Particle size distribution in a continuously swept chamber

A chamber is fed with clean gas. Particles are born inside it, grow while they stay, and leave with the exhaust. This guide derives how many particles of each size are suspended in the chamber and what fraction of its volume they fill. At each "Predict" line, cover the text below it and write down your own answer before reading on.

1. Premises and conventions

The derivation uses these premises.

(a) The chamber has a fixed volume V and is well mixed: the suspension has the same composition at every point, including the outlet.

(b) The feed carries no particles. Suspension leaves at a constant volumetric rate Q, measured at chamber temperature and pressure. Particles follow the gas, whatever their size. The residence time is T = V/Q. In this guide T is a time, not a temperature.

(c) New particles appear at a constant rate B, counted per unit chamber volume and per unit time. Each is born with radius r₀. The limit r₀ → 0 is taken in section 4.

(d) Each particle is a compact sphere whose radius r grows at the constant rate dr/dt = G > 0, the same for all particles. G refers to the radius, not the diameter.

(e) Particles do not merge, break or deposit on walls. The exhaust is their one way out.

(f) The population is steady. Section 7 shows how a chamber that starts empty reaches this state.

The size distribution n(r) is defined so that n(r) dr is the expected number of particles, per unit chamber volume, with radii between r and r + dr. It is taken to be continuous for r > r₀. Its unit is number per volume per length, or 1/m⁴.

2. Counting particles in a size band

Choose two radii a and b with r₀ < a < b, and count the particles between them. Per unit chamber volume there are

∫ₐᵇ n(r) dr.

Predict: by which routes can a particle enter or leave this band?

There are three. A particle can grow in through the lower edge a, grow out through the upper edge b, or leave with the exhaust. Birth does not contribute, because r₀ lies below a.

Take the lower edge first. During a short time dt every radius increases by G dt. The particles that cross a are those that began between a − G dt and a. To first order in dt their number per unit chamber volume is n(a) G dt. Some of them may be swept out during the same dt, but that changes the count at second order. The rate of entry is therefore G n(a). By the same argument, the rate of exit at the upper edge is G n(b).

Now take the exhaust. In unit time it removes a volume Q of suspension, which contains Q ∫ₐᵇ n dr particles from the band. Dividing by V gives the loss per unit chamber volume:

(Q/V) ∫ₐᵇ n dr = (1/T) ∫ₐᵇ n dr.

In a steady population, gains and losses cancel:

G n(a) − G n(b) − (1/T) ∫ₐᵇ n(r) dr = 0.   (1)

3. From the band to a differential equation

Predict: equation (1) holds for every b > a. What follows if you hold a fixed and differentiate with respect to b?

First check that the derivative exists. Solving (1) for n(b) gives

n(b) = n(a) − (1/(GT)) ∫ₐᵇ n(r) dr.

Since n is continuous, the integral is differentiable in b, and its derivative is n(b). Hence n is differentiable too. Writing r in place of b,

dn/dr = −n/(GT).   (2)

The product GT is a length: the growth in radius during one residence time. Call it λ = GT.

Predict: which factor turns (2) into the derivative of a single product?

Multiply by exp(r/λ) and collect both terms on one side:

exp(r/λ) dn/dr + (1/λ) exp(r/λ) n = d/dr [n exp(r/λ)] = 0.

The bracket is constant. Writing that constant as C exp(r₀/λ) gives

n(r) = C exp[−(r − r₀)/λ], for r > r₀.   (3)

The shape is now fixed. The height C is still unknown, because birth has not yet entered the calculation.

4. Birth sets the height

Predict: which band should you count to bring B into the balance?

Take the band from r₀ to r₀ + h, with its lower edge at the birth size. No particle grows into it from below: the feed is clean, birth happens at r₀, and radii increase. Birth supplies B, growth removes G n(r₀ + h), and the exhaust removes its share:

B − G n(r₀ + h) − (1/T) ∫ n dr = 0, with the integral from r₀ to r₀ + h.

Let h → 0. By (3), n stays bounded by C in this band, so the integral is at most Ch and vanishes. Also by (3), n(r₀ + h) tends to C. What remains is B = GC, so

C = B/G.

The units agree: 1/(m³ s) divided by m/s is 1/m⁴.

The distribution for a finite birth size is therefore

n(r) = (B/G) exp[−(r − r₀)/(GT)], for r > r₀,   (4)

and zero for r < r₀. Letting the birth size go to zero gives the first main result:

n(r) = (B/G) exp[−r/(GT)], for r > 0.   (5)

Predict: if G doubles while B and T stay fixed, what happens to the height at r = 0 and to the width λ?

The height B/G halves and the width GT doubles. The product of the two is BT, which does not contain G. The next section shows that this product is the total number of particles.

5. Number, mean radius and volume fraction

The quantities needed here are integrals of one family:

Iₖ = ∫₀^∞ rᵏ exp(−r/λ) dr, with k = 0, 1, 2, 3.

For k = 0 the integral is I₀ = λ. For k ≥ 1, integrate by parts, differentiating rᵏ and integrating the exponential:

Iₖ = [−λ rᵏ exp(−r/λ)]₀^∞ + kλ Iₖ₋₁ = kλ Iₖ₋₁.

The bracket is zero at r = 0 because of the factor rᵏ, and zero at infinity because the exponential falls faster than any power grows. Repeating the step gives

I₁ = λ²,   I₂ = 2λ³,   I₃ = 6λ⁴.

The number of particles per unit chamber volume is

N = (B/G) I₀ = (B/G) GT = BT.

The mean radius is I₁/I₀ = λ = GT.

Predict: the mean radius is λ. Is the suspended volume then N times (4π/3)λ³?

It is not. The volume of a sphere goes as r³, so the mean of r³ is needed, and that is I₃/I₀ = 6λ³. The volume is six times the value suggested by the mean radius.

The suspended volume fraction φ is the particle volume per unit chamber volume:

φ = ∫₀^∞ (4π/3) r³ n(r) dr
  = (4π/3)(B/G) I₃
  = (4π/3)(B/G) · 6(GT)⁴
  = 8π B G³ T⁴.   (6)

This is the second main result. Its units cancel: 1/(m³ s) times m³/s³ times s⁴ is a pure number.

A balance of particle volume, with the same n(r), gives a consistency check. A sphere of radius r gains volume at the rate 4πr²G. Summed over the population, growth creates particle volume at the rate

∫₀^∞ 4πr² G n(r) dr = 4πB I₂ = 8πB G³T³

per unit chamber volume. The exhaust removes φ/T. Equating the two gives φ = 8πB G³T⁴ again. Nuclei of zero size add no volume at birth, so no other term appears.

Predict: Q is halved while V, B and G stay fixed. By what factors do N, φ and the particle volume leaving per unit time change?

Halving Q doubles T. The number N = BT doubles. The volume fraction goes as T⁴, so it rises by a factor of 16. The particle volume leaving per unit time is Qφ, which changes by 16/2 = 8.

6. Where the volume sits, and what a finite birth size does

Measure radius in units of λ by setting x = r/λ. The share of suspended volume held by particles with r > Xλ is

S(X) = (1/6) ∫ x³ exp(−x) dx, taken from X to infinity.

Substitute x = X + u, so that u runs from 0 to infinity:

S(X) = (1/6) exp(−X) ∫₀^∞ (X + u)³ exp(−u) du.

Expand the cube as X³ + 3X²u + 3Xu² + u³. The integrals of 1, u, u² and u³ against exp(−u) are 1, 1, 2 and 6, which are the Iₖ with λ = 1. Therefore

S(X) = exp(−X) [1 + X + X²/2 + X³/6].   (7)

S falls steadily from 1 to 0, because its derivative is −X³ exp(−X)/6.

Predict: at which radius is the volume per unit radius largest?

The volume per unit radius is proportional to x³ exp(−x), with derivative x²(3 − x) exp(−x). This is positive below x = 3 and negative above it, so the peak lies at r = 3λ. The number distribution, by contrast, is highest at the smallest radius.

The radius that divides the volume into equal halves solves S(X) = 1/2, which gives X = 3.67. The share of the particle number above that radius is exp(−X), or 2.54 %. That minority of the particles holds half of the volume.

The volume curve peaks at r = 3λ, where the number curve has already fallen to 0.050 of its starting height. Both curves show the steady distribution (5) for negligible birth size, as shares of the total per unit of r/λ, so each encloses unit area. The vertical line marks the radius that halves the volume, X = 3.67.

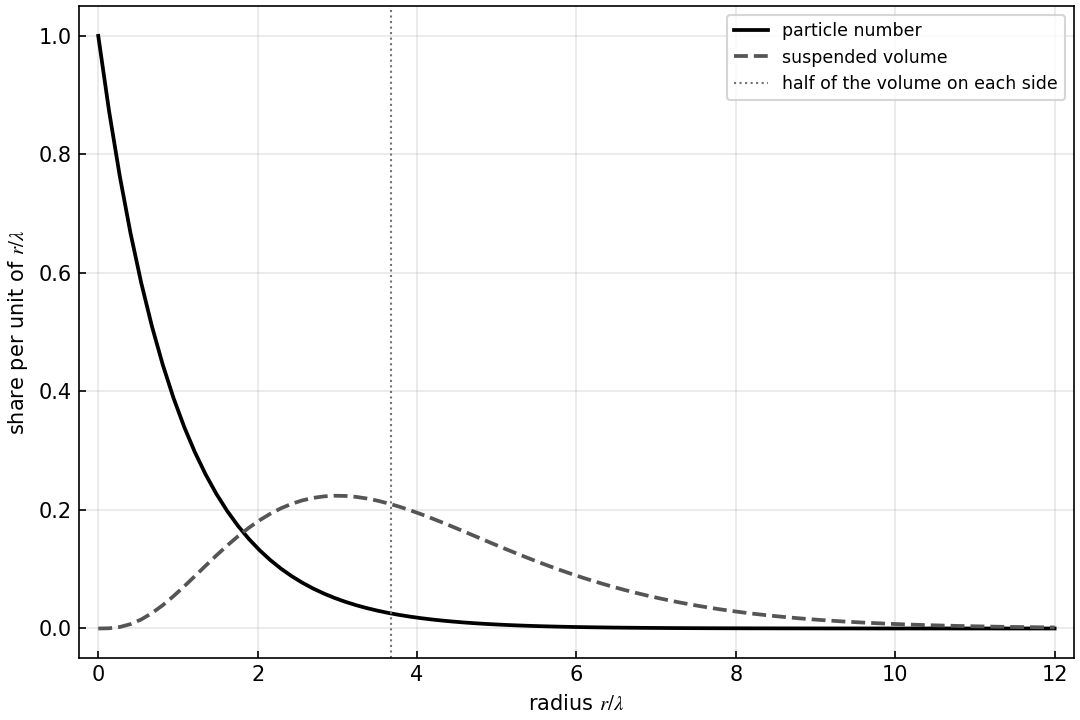

The same integral shows what a finite r₀ does. With distribution (4), set r = r₀ + u. The volume integral again contains (r₀ + u)³ exp(−u/λ), and its value is

φ(r₀) = 8πB G³T⁴ [1 + y + y²/2 + y³/6], with y = r₀/(GT).   (8)

The leading relative correction is y. Treating the birth size as negligible therefore means that r₀ is small compared with GT.

7. How an empty chamber reaches the steady state

Equation (5) can also be reached by following ages. This route drops premise (f) and supplies the start-up behaviour.

Predict: a particle has just been born. What is the probability that it is still in the chamber at age s?

In a well-mixed chamber, the probability of leaving during ds is Q ds/V = ds/T, whatever the particle's age. The survival probability p(s) therefore obeys dp/ds = −p/T with p(0) = 1, which gives p(s) = exp(−s/T).

Let the chamber be empty at time t = 0, with birth starting then. Particles with ages between s and s + ds were born at the rate B during an interval ds, and a share exp(−s/T) of them remains. Their number per unit chamber volume is B exp(−s/T) ds, provided s < t. No particle is older than t.

For negligible birth size, age and radius are tied by r = Gs, so ds = dr/G. Hence

n(r, t) = (B/G) exp[−r/(GT)] for r < Gt, and n(r, t) = 0 for r > Gt.   (9)

Predict: what does this distribution look like as time passes?

It is the steady distribution cut off at r = Gt, and the cut moves to larger radii at speed G. At each fixed radius, the steady value is reached at time r/G and then stays. This confirms (5) without using the band balance.

The volume still missing at time t is the share above the cut. In units of λ the cut lies at Gt/(GT) = t/T, so

φ(t) = φ [1 − S(t/T)].   (10)

The particle number at time t is the integral of B exp(−s/T) from s = 0 to s = t, namely BT[1 − exp(−t/T)]. Its missing share is exp(−t/T). For t > 0, the missing share of volume in (7) is larger by the factor 1 + X + X²/2 + X³/6 with X = t/T. The volume therefore settles later than the number, because it depends on older, larger particles.

8. Numerical illustration: silica particles in an exhaust plenum

Consider a model plenum in which a mixed silane-oxygen exhaust forms silica particles. Its volume is V = 0.02 m³ and the outflow is Q = 0.01 m³/s. The nucleation rate is assumed to be B = 10⁵ per cm³ per second, the radial growth rate is assumed to be G = 20 nm/s, and the birth radius is assumed to be r₀ = 0.4 nm. Premises (a) to (e) are taken to hold. The results below belong to this model.

Predict: before using the formulas, decide which two quantities to calculate first.

Start with the residence time and the growth length:

T = V/Q = 2 s
λ = GT = 40 nm

For negligible birth size, the distribution starts at the height

B/G = 5000 particles per cm³ per nm of radius

and falls by a factor e for each further λ of radius. The total number is

N = BT = 2.00 × 10⁵ particles per cm³.

The suspended volume fraction is

φ = 8πB G³T⁴ = 3.22 × 10⁻¹⁰.

The volume per unit radius peaks at 3λ = 120 nm. Half of the suspended volume is held by particles with radii above 147 nm.

Now check the birth size. Here y = r₀/(GT) = 0.0100, and equation (8) raises the volume fraction by 1.01 %. That is the error made in this model by setting r₀ to zero.

Predict: the plenum starts empty. Will the particle number or the particle volume be first to reach a fraction 0.99 of its steady value?

The number is first. Setting exp(−t/T) equal to the missing share gives t = 9.21 s. Setting S(t/T) equal to the same share gives t = 20.1 s for the volume.

Once steady, the exhaust carries out particle volume at the rate Qφ. Over 3600 s this amounts to 11.6 mm³ of silica.